Dear colleague,

The perpendicular resistance of your Co/Cu(Ge) multilayers contains one combination from which the spacer drops out. If $R_{\mathrm{P}}$ and $R_{\mathrm{AP}}$ are the resistances with parallel and antiparallel Co moments and $A$ is the pillar area, then for an even number $N$ of bilayers
\begin{equation}
\sqrt{A(R_{\mathrm{AP}}-R_{\mathrm{P}})\,A R_{\mathrm{AP}}}
= N\left(\beta\rho_F^* t_F+2\gamma r_b^*\right).
\end{equation}
Here is the derivation, followed by its use for separating bulk from interface scattering and by a numerical model.

\textbf{Premises and conventions.} The current flows along $x$, normal to the layers. All moments are collinear, and the electrons form two channels $s=\pm1$ with respect to one fixed spin axis. Transport is diffusive and linear. Each Co layer has thickness $t_F$ and each spacer thickness $t_N$. The stack grows on a nonmagnetic base layer, and I take the two interfaces of every Co layer to be alike. For Co layer $i$ let $m_i=+1$ if channel $s=+1$ is its majority channel, and $m_i=-1$ otherwise. The channel resistivities and the area resistance of one interface are
\begin{equation}
\begin{aligned}
\rho_{F,s}&=2\rho_F^*(1-s m_i\beta),\qquad \rho_{N,s}=2\rho_N,\\
r_s&=2r_b^*(1-s m_i\gamma),
\end{aligned}
\end{equation}
with $|\beta|<1$ and $|\gamma|<1$. The factors 2 make $\rho_N$ the ordinary spacer resistivity, since two equal channels conduct in parallel. For Co the same parallel rule gives the ordinary resistivity $\rho_F=\rho_F^*(1-\beta^2)$. Since $sm_i=+1$ for majority electrons, positive $\beta$ and $\gamma$ mean a lower resistivity and a lower interface resistance for them. I take $\beta\rho_F^*t_F+2\gamma r_b^*>0$; for the opposite sign the square root gives the absolute value.

The base layer and the contacts add a spin-independent area resistance $2r_e$ to each channel. At the two terminals the channels have equal potentials, with a difference $U$ between the terminals. Interfaces do not flip spins.

\textbf{Why thin layers give independent channels.} Let $V_s$ be the electrochemical potential of channel $s$ divided by the electron charge, and $J_s$ its current density. Inside a layer with spin diffusion length $\ell$,
\begin{equation}
J_s=-\frac{1}{\rho_s}\frac{dV_s}{dx},\qquad
\frac{dJ_+}{dx}=-\frac{dJ_-}{dx}
=-\frac{V_+-V_-}{(\rho_++\rho_-)\,\ell^2}.
\end{equation}
Subtracting the two channel equations after one more derivative gives $d^2(V_+-V_-)/dx^2=(V_+-V_-)/\ell^2$, which confirms that $\ell$ is the decay length of the spin splitting.

These equations describe a network of positive resistances, so both potentials lie between the terminal potentials and $|V_+-V_-|\le U$. Integration over a layer of thickness $t$ then bounds the change of either channel current:
\begin{equation}
|\delta J_s|\le \frac{U}{(\rho_++\rho_-)\,t}\left(\frac{t}{\ell}\right)^2 .
\end{equation}
Now let $t/\ell\to0$ in every layer, at fixed $N$, fixed $U$ and fixed products $\rho_s t$. Each change vanishes, and so does the sum over the finite number of layers. In this limit each $J_s$ is constant through the stack, and the resistances within a channel add in series.

\textbf{Resistance of any collinear arrangement.} Bilayer $i$ contributes to channel $s$ the area resistance
\begin{equation}
2\left[\rho_F^*t_F(1-s m_i\beta)+\rho_N t_N+2r_b^*(1-s m_i\gamma)\right].
\end{equation}
Define
\begin{equation}
\begin{aligned}
S&=N\left(\rho_F^*t_F+\rho_Nt_N+2r_b^*\right)+r_e,\\
d&=\beta\rho_F^*t_F+2\gamma r_b^*,\qquad M=\sum_{i=1}^{N}m_i .
\end{aligned}
\end{equation}
Summing over the bilayers and adding $2r_e$ gives the total area resistance of channel $s$,
\begin{equation}
\mathcal R_s=2(S-sMd).
\end{equation}
Both channels see the same voltage $U$, so their currents add as in a parallel circuit:
\begin{equation}
AR(M)=\frac{\mathcal R_+\mathcal R_-}{\mathcal R_++\mathcal R_-}
=\frac{4(S^2-M^2d^2)}{4S}
=S-\frac{M^2d^2}{S}.
\end{equation}
The arrangement of the moments enters through $M^2$ alone. The order in which up and down layers follow one another has no effect in this limit.

\textbf{The square-root law.} In the parallel state $M=\pm N$. In the antiparallel state with even $N$, half the moments point each way and $M=0$. Hence
\begin{equation}
AR_{\mathrm{AP}}=S,\qquad
A(R_{\mathrm{AP}}-R_{\mathrm{P}})=\frac{N^2d^2}{S}.
\end{equation}
The spacer resistivity, the spacer thickness and the end resistance all sit in $S$. Multiplication of the two expressions cancels $S$:
\begin{equation}
A(R_{\mathrm{AP}}-R_{\mathrm{P}})\,AR_{\mathrm{AP}}=N^2d^2 .
\end{equation}
The positive square root is the law stated at the start.

\textbf{Two points for your data analysis.} First, $N$ must be even. For odd $N$ an alternating stack has $M=\pm1$, and the general resistance formula gives
\begin{equation}
A[R(1)-R(N)]\,AR(1)=(N^2-1)\,d^2\left(1-\frac{d^2}{S^2}\right),
\end{equation}
so the spacer re-enters through $S$.

Second, a series resistance $R_x$ outside the terminals, where the two channels have already joined, adds equally to $R_{\mathrm{P}}$ and $R_{\mathrm{AP}}$. It leaves their difference unchanged, and the measured product becomes
\begin{equation}
\frac{N^2d^2}{S}\,(S+AR_x)=N^2d^2\left(1+\frac{AR_x}{S}\right).
\end{equation}
You therefore have to subtract $R_x$ before taking the root. The end resistance $r_e$, which lies between the terminals and acts in each channel separately, needs no subtraction.

\textbf{Separating bulk and interface.} Divide the square root by $N$ and plot it against $t_F$. With the other parameters fixed, the result is a straight line of slope $\beta\rho_F^*$ and intercept $2\gamma r_b^*$. Suppose you also measure $\rho_F$ on a thick Co film that has the same bulk parameters. With $\kappa=\text{slope}/\rho_F=\beta/(1-\beta^2)$, one has $\kappa\beta^2+\beta-\kappa=0$. The product of the two roots is $-1$, so for $\kappa\ne0$ the root with $|\beta|<1$ is
\begin{equation}
\beta=\frac{-1+\sqrt{1+4\kappa^2}}{2\kappa}.
\end{equation}
This fixes $\rho_F^*=\rho_F/(1-\beta^2)$. At constant $r_e$, the slope of $AR_{\mathrm{AP}}$ against $N$ is $\rho_F^*t_F+\rho_Nt_N+2r_b^*$. Subtracting the first two terms, with $\rho_N$ measured on a spacer film, leaves $2r_b^*$, and the intercept of the first plot then yields $\gamma$.

\textbf{Numerical illustration.} Consider two model Co/Cu(Ge) stacks with $N=20$, $t_F=3$ nm and $t_N=5$ nm, which differ in the Ge content of the spacer. All transport parameters are assumed: $\rho_F^*=80$ n$\Omega$\,m, $\beta=0.5$, $r_b^*=0.5$ m$\Omega\,\mu$m$^2$, $\gamma=0.7$ and $r_e=3$ m$\Omega\,\mu$m$^2$, the same in both stacks. The Ge content enters through the assumed spacer resistivity, $\rho_N=30$ n$\Omega$\,m in stack 1 and $150$ n$\Omega$\,m in stack 2. Spin flips are absent, as in the limit taken above.

The asymmetry per bilayer is
\begin{equation}
d=\beta\rho_F^*t_F+2\gamma r_b^*=0.820\ \mathrm{m}\Omega\,\mu\mathrm{m}^2,
\end{equation}
of which the bulk supplies 0.120 and the two interfaces 0.700 m$\Omega\,\mu$m$^2$. The formulas for $S$ and $R(M)$ then give, in m$\Omega\,\mu$m$^2$:

\begin{center}
\begin{tabular}{lcc}
\hline
 & stack 1 & stack 2\\
\hline
$AR_{\mathrm{AP}}$ & 30.8 & 42.8\\
$AR_{\mathrm{P}}$ & 22.1 & 36.5\\
$A(R_{\mathrm{AP}}-R_{\mathrm{P}})$ & 8.73 & 6.28\\
$\sqrt{A(R_{\mathrm{AP}}-R_{\mathrm{P}})\,AR_{\mathrm{AP}}}$ & 16.4 & 16.4\\
\hline
\end{tabular}
\end{center}

The more resistive spacer raises both resistances and lowers their difference. The square root stays at $Nd=16.4$ m$\Omega\,\mu$m$^2$ in both stacks. Under the premises above, different roots for two stacks of equal $N$, with $R_x$ subtracted, mean different values of $\beta\rho_F^*t_F+2\gamma r_b^*$.

The square root is a horizontal line when plotted against the spacer resistivity $\rho_N$. The other curves show $AR_{\mathrm{AP}}$, $AR_{\mathrm{P}}$ and their difference, all for $N=20$, $t_F=3$ nm, $t_N=5$ nm and the remaining parameters shared by the two model stacks. Both resistances rise with $\rho_N$, while their difference shrinks.

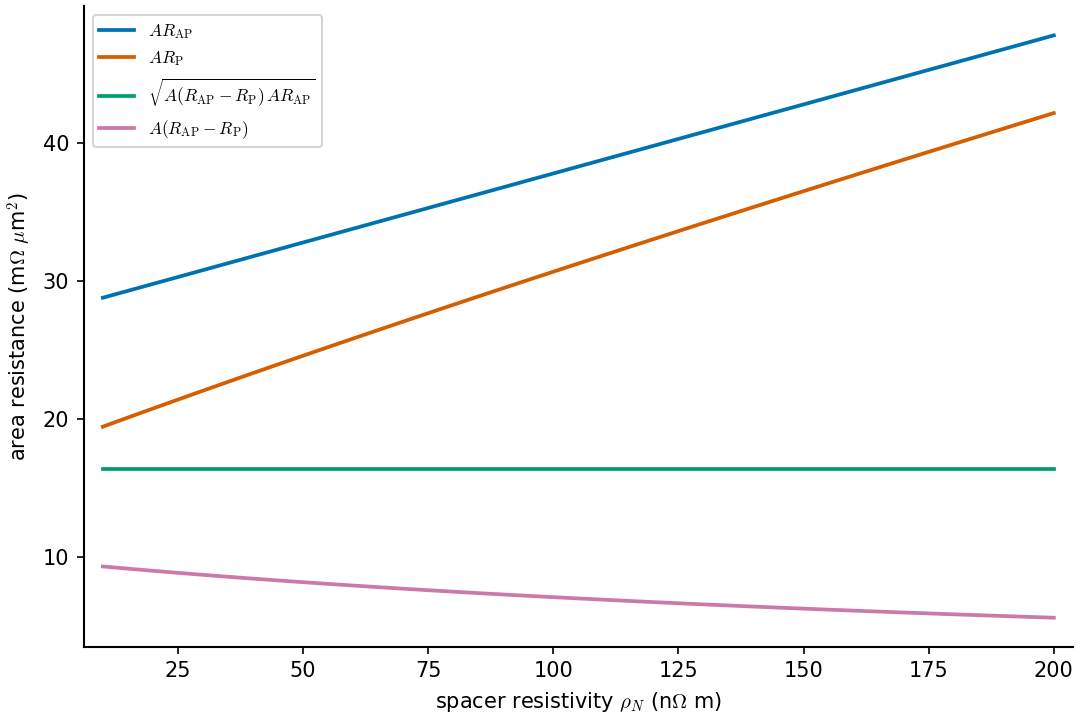

